# Peak width from a dense, random misfit dislocation array: limits and scaling for GeSn on Ge

Dear colleague,

The lateral width of your relaxed GeSn peak scales as $Qb\sqrt{\rho/d}$ when many misfit dislocations fall within one film thickness. To second order in the separation of two scattering points, each sheet of the film gives a Gaussian. The whole film then gives a sum of Gaussians with a common centre and with widths that depend on height and diverge at the interface. Below I derive the prefactors, the corrections and the crossovers.

## Model and dimensionless groups

The film fills $0<z<d$, with its free surface at $z=d$ and the Ge substrate below $z=0$. Straight edge dislocations run along $y$ at $z=0$, with Burgers vector $b$ along $x$. Their positions form a Poisson process of line density $\rho$. Film and substrate form one isotropic elastic medium with Poisson ratio $\nu$, and I write $w=2(1-\nu)$.

Scattering is kinematic, and all heights in the film scatter equally. The reflection has $\mathbf Q=(Q_x,0,Q_z)$ with $Q_x=Q\cos\chi$ and $Q_z=Q\sin\chi$. The deviation $q$ along $x$ is counted from the position of the coherently strained film. The intensity is integrated over the deviations along $y$ and $z$, so it compares points that differ in $x$ alone. A second array with lines along $x$ displaces two such points equally and drops out.

In linear elasticity the displacement of a line is $b$ times a function of $x/d$, $z/d$ and $\nu$, so $Q$ and $b$ enter only through the product $Qb$. The inputs $Qb,\rho,d$ then form two groups,
$$N=\rho d,\qquad P=Qb .$$
Dimensional analysis gives $\sigma d=F(N,P,\chi,\nu,z/d)$ for a width $\sigma$. Linear elasticity makes local strains proportional to $b/d$, and the variances of independent lines add. Hence, as long as the width measures the spread of local strain, $\sigma d\propto P\sqrt N$, which is $\sigma\propto Qb\sqrt{\rho/d}$. What remains is the prefactor and the range.

## From random positions to a Gaussian

Let $\mathbf u(x,z)$ be the displacement of one dislocation and $\Delta=\mathbf Q\cdot[\mathbf u(x+X/2,z)-\mathbf u(x-X/2,z)]$. With unit area, the profile of the sheet at height $z$ is
$$I_z(q)=\frac1{2\pi}\int dX\,e^{-iqX}G(X),\qquad \ln G=-\rho\int dx\,\bigl(1-e^{-i\Delta}\bigr).$$
The second equation is Campbell's theorem for a Poisson process. For small $X$, $\Delta\simeq X\psi$ with $\psi=\partial_x(\mathbf Q\cdot\mathbf u)$, and
$$\ln G\simeq -iX\rho\int\psi\,dx-\frac{X^2}{2}\rho\int\psi^2dx .$$
The first term sets the centre $q_0$, the second the variance $\sigma^2(z)=\rho\int\psi^2dx$.

For $\psi$ I use the Fourier transform $\hat f(k)=\int f e^{-ikx}dx$ and an Airy function with $\sigma_{xx}=\partial_z^2\phi$, $\sigma_{zz}=\partial_x^2\phi$, $\sigma_{xz}=-\partial_x\partial_z\phi$. In the film, with shear modulus $\mu$ and $k>0$,
$$\hat\phi=-\frac{\mu b}{wk}\Bigl\{ze^{-kz}-e^{-k(2d-z)}\bigl[d+(2kd-1)(d-z)\bigr]\Bigr\}.$$
In the substrate the first term becomes $ze^{kz}$. Both $\hat\phi$ and $\partial_z\hat\phi$ vanish at $z=d$, so the surface is free of traction. At $z=0$ the tractions are continuous and $\partial_xu_x$ jumps by $b\,\delta(x)$, as the dislocation requires.

Hooke's law in plane strain then gives, with $\kappa=|k|d$ and $\zeta=z/d$,
$$\widehat{\partial_xu_x}=\frac{b}{2w}T,\qquad \widehat{\partial_xu_z}=-i\,\mathrm{sgn}(k)\frac{b}{2w}V,$$
$$T=e^{-\kappa\zeta}(w-\kappa\zeta)+e^{-\kappa(2-\zeta)}\bigl[w+(\zeta-2w)\kappa+2(1-\zeta)\kappa^2\bigr],$$
$$V=e^{-\kappa\zeta}(w-1+\kappa\zeta)+e^{-\kappa(2-\zeta)}\bigl[1-w+(2w-2+\zeta)\kappa+2(1-\zeta)\kappa^2\bigr].$$

At $\kappa=0$, $T=2w$ and $V=0$. Every sheet therefore has the same centre,
$$q_0=-\rho bQ_x .$$
The first distortion is even in $x$ and the second odd, so their cross term integrates to zero. Parseval's theorem gives
$$\sigma^2(z)=\frac{P^2\rho}{d}\,g(\zeta),\qquad g=\frac{1}{4\pi w^2}\int_0^\infty\bigl(T^2\cos^2\chi+V^2\sin^2\chi\bigr)d\kappa .$$

## Height in the film: the two ends

**Surface, $\zeta=1$.** Here $T=2w(1-\kappa)e^{-\kappa}$ and $V=2w\kappa e^{-\kappa}$. In real space, with $s=x/d$,
$$\psi=\frac{2b}{\pi d}\,\frac{Q_xs^2+Q_zs}{(1+s^2)^2},\qquad \sigma^2(d)=\frac{Q^2b^2\rho}{4\pi d}.$$
Neither the direction of $\mathbf Q$ nor Poisson's ratio enters this width.

**Interface, $\zeta\to0$.** The first term of $T$ and of $V$ dominates, and both components give the same coefficient:
$$g\to\frac c\zeta,\qquad c=\frac{2w^2-2w+1}{16\pi w^2}.$$
Thus $\sigma^2\to P^2\rho c/z$. The thickness has dropped out, because the distance to the interface is now the shortest length. As $\nu$ goes from $1/2$ to $0$, $c$ rises from $1/(16\pi)$ to $5/(64\pi)$, which changes this local width by a factor $\sqrt{5/4}$.

## The peak of the whole film

Adding the sheets gives
$$I(q)=\int_0^1\frac{d\zeta}{\sqrt{2\pi}\,\sigma}\exp\Bigl[-\frac{(q-q_0)^2}{2\sigma^2}\Bigr].$$
I define $\sigma_e$ as the standard deviation of the single Gaussian with the same area and the same height at $q_0$:
$$\sigma_e=C\,Qb\sqrt{\rho/d},\qquad \frac1C=\int_0^1\frac{d\zeta}{\sqrt{g(\zeta)}} .$$
The integral converges, since $1/\sqrt g$ vanishes as $\sqrt{\zeta/c}$ at the interface. $C$ depends on $\chi$ and $\nu$ alone, so the scaling law survives the sum over heights.

The expansion in $X$ loses its basis in the slab $z<1/\rho$, where few lines contribute. The formula assigns this slab a share
$$\frac{2C}{3\sqrt c}\,N^{-3/2}$$
of the peak height, found by integrating $\sqrt{\zeta/c}$ up to $\zeta=1/N$.

## Large $N$: leading corrections

I work these out at the surface, where $\psi$ is explicit. The cubic term of $\ln G$ needs
$$\int\psi^3dx=\frac{3b^3}{32\pi^2d^2}\,Q_x(Q_x^2+3Q_z^2).$$
It gives $I_z$ the skewness
$$\gamma=-\frac{3}{4\sqrt\pi}\,\frac{\cos\chi\,(1+2\sin^2\chi)}{\sqrt N}.$$
With $t=(q-q_0)/\sigma$, the profile to first order in $\gamma$ is proportional to $e^{-t^2/2}[1+\gamma(t^3-3t)/6]$. Its maximum lies at $t=-\gamma/2$. For $Q_x>0$ the maximum therefore moves from $q_0$ towards $q=0$, and a relaxation read from it comes out too small by the fraction
$$\frac{|\gamma|\sigma}{2|q_0|}=\frac{3(1+2\sin^2\chi)}{16\pi N}.$$
For a symmetric reflection, $\cos\chi=0$, both the skewness and the shift $q_0$ vanish.

The quartic term has two sources. One is $\int\psi^4dx$. The other is the finite separation $X$, which replaces $X^2\int\psi^2dx$ by $X^2\int\psi^2dx-\frac{X^4}{12}\int(\partial_x\psi)^2dx$. Together they give the excess kurtosis
$$\gamma_2=\frac1N\Bigl[\frac{5\cos^4\chi+30\cos^2\chi\sin^2\chi+9\sin^4\chi}{8\pi}+\frac{4\pi(1+2\sin^2\chi)}{P^2}\Bigr].$$
So the surface sheet approaches a Gaussian when $N\gg1$ and $P^2N\gg1$.

## Small and large $P$

The two parts of $\gamma_2$ are equal at
$$P_c^2=\frac{32\pi^2(1+2\sin^2\chi)}{5\cos^4\chi+30\cos^2\chi\sin^2\chi+9\sin^4\chi}.$$
For $P\gg P_c$ the number of lines per thickness controls the approach to a Gaussian. For $P\ll P_c$ the product $P^2N$ does.

The limit $P\to0$ is simplest for $Q_x=0$. The surface displacement is $u_z=-(b/\pi)/(1+s^2)$, and the phases at two distant points become independent. Then
$$G(\infty)=\exp\Bigl[-2N\int ds\,(1-\cos Q_zu_z)\Bigr]\simeq e^{-NP^2/2\pi}.$$
A nonzero $G(\infty)$ is the weight of a sharp line at $q=0$. The line holds half of the area at $P^2N=2\pi\ln2$: below this value it keeps the larger part, above it the diffuse part does.

## Small $N$: the coherent line

For the reflection $hhl$ and $\mathbf b=\frac a2[110]$, with $a$ the lattice parameter of a cubic reference lattice,
$$Q_xb=2\pi h,\qquad Q_zb=\sqrt2\,\pi l .$$
A dislocation between two distant points shifts their phase by $2\pi h$, which leaves $e^{-i\Delta}$ at 1. Loss of coherence comes from lines near either point. With
$$u_x=\frac b\pi\Bigl(\arctan s-\frac{s}{1+s^2}\Bigr)$$
at the surface, the weight of the sharp line is
$$G(\infty)=e^{-2NJ},\qquad J=\int_{-\infty}^{\infty}ds\,\bigl[1-(-1)^h\cos(\mathbf Q\cdot\mathbf u)\bigr].$$
For $2NJ\ll1$ the diffuse part holds the fraction $2NJ$ of the area. The line falls to weight $1/e$ at $N=1/(2J)$.

## Far from the centre

Let $p=|q-q_0|$. For $p\gg\sigma_e$ the broad sheets near the interface dominate the sum of Gaussians. Inserting $\sigma^2=P^2\rho c/z$ and integrating over $z$ gives, on each side,
$$I\simeq\frac{cP^2\rho}{d\,p^3}.$$
The contributing heights are of order $P^2\rho c/p^2$. They exceed the line spacing $1/\rho$ as long as $p\ll p_s$, where
$$p_s=\sqrt c\,P\rho .$$

For $p\gg p_s$ and $P\gg1$ the nearest line alone sets the local strain, so $\psi=Pf(\theta)/r$ at distance $r$ and angle $\theta$ from it. Counting the area with a given $\psi$ yields $P^2\rho f^2/(d\,p^3)$ per unit angle. Angles with $f>0$ feed the side $q<q_0$, and those with $f<0$ feed the other side. Since $\int_0^\pi f^2d\theta=c$, the two sides together give $cP^2\rho/(d\,p^3)$, half of the sum $2cP^2\rho/(d\,p^3)$ in the inner window. The power stays the same, and the summed coefficient drops by a factor of two across $p_s$.

## Numbers for a GeSn film on Ge

Take $d=$ 1000 nm and a relaxation $r=$ 70 %. I assume a misfit $\epsilon=$ 1.2 % and a reference lattice parameter $a=$ 0.57 nm, so the numbers below are the model's. The Burgers vector is $b=a/\sqrt2=$ 0.403 nm. Relaxation fixes the density through $\rho b=r\epsilon$, which means a mean spacing of 48.0 nm and $N=$ 20.8.

For the elastic medium I assume that the film shares the constants of Ge. The compiled values of Råsander (2015) are $C_{11}=$ 129 GPa, $C_{12}=$ 48 GPa and $C_{44}=$ 67 GPa. The Voigt averages $\lambda=(C_{11}+4C_{12}-2C_{44})/5$ and $\mu=(C_{11}-C_{12}+3C_{44})/5$ of the Lamé constants give $\nu=\lambda/[2(\lambda+\mu)]=$ 0.199.

For the reflection with $h=$ 2 and $l=$ 4:

| Quantity | Value |
|---|---|
| $P=Qb$ | 21.8 |
| $P_c$ | 8.10 |
| Film prefactor $C$ | 0.332 |
| Surface prefactor $1/\sqrt{4\pi}$ | 0.282 |
| $\lvert q_0\rvert$ | 0.262 nm⁻¹ |
| $\sigma_e$ | 0.0330 nm⁻¹ |
| Full width at half maximum of $I(q)$ | 0.0738 nm⁻¹ |
| That width divided by $2\sqrt{2\ln2}\,\sigma_e$ | 0.950 |
| Skewness $\gamma$ at the surface | −0.125 |
| Excess kurtosis $\gamma_2$ at the surface | 0.0244 |
| Relaxation error from the surface maximum | 0.668 % |
| Height share of the slab $z<1/\rho$ | 1.55 % |
| $p_s/\sigma_e$ | 2.07 |

The ratio in the eighth row would be 1 for a single Gaussian. The last row gives the room for the inner $p^{-3}$ window, which grows as $\sqrt N$.

The local width $\sigma(z)$ falls steeply above the interface and then levels off, staying close to its surface value through the upper third of the film. It is plotted for the reflection with $h=$ 2 and $l=$ 4 at $d=$ 1000 nm and a relaxation of 70 %, together with the interface limit $P\sqrt{c\rho/z}$ and the width $\sigma_e$ of the whole film. The interface limit follows $\sigma(z)$ closely only near the dislocations and drops well below it towards the surface.

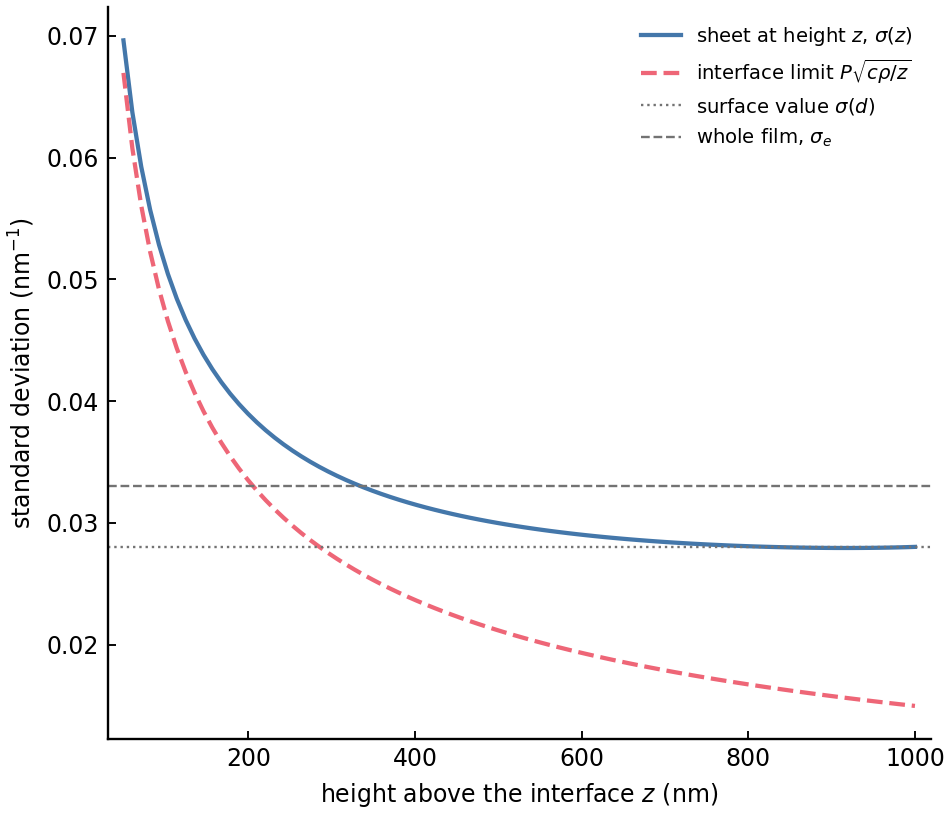

The crossovers in $N$ translate into relaxation through $r=Nb/(\epsilon d)$ at the same thickness:

| Crossover at the surface | $N$ | Relaxation |
|---|---|---|
| Sharp line at weight $1/e$ | 0.0203 | 0.0682 % |
| $\lvert\gamma\rvert=1$ | 0.325 | 1.09 % |
| $\lvert\gamma\rvert=1/5$ | 8.12 | 27.3 % |

The first two rows bound an intermediate regime: the sharp line has lost most of its weight, yet the profile is still strongly skewed. Your film lies beyond the third row.

Within the large-$N$ regime, doubling the thickness at fixed $\rho$ narrows the peak by $\sqrt2$ and leaves $q_0$ in place. Doubling the relaxation at fixed $d$ broadens the peak by $\sqrt2$ and doubles $q_0$. The ratio
$$\frac{\sigma_e}{|q_0|}=\frac{C}{\cos\chi\,\sqrt N}$$
is 0.126 here. It contains neither $b$ nor the misfit once $N$ is given.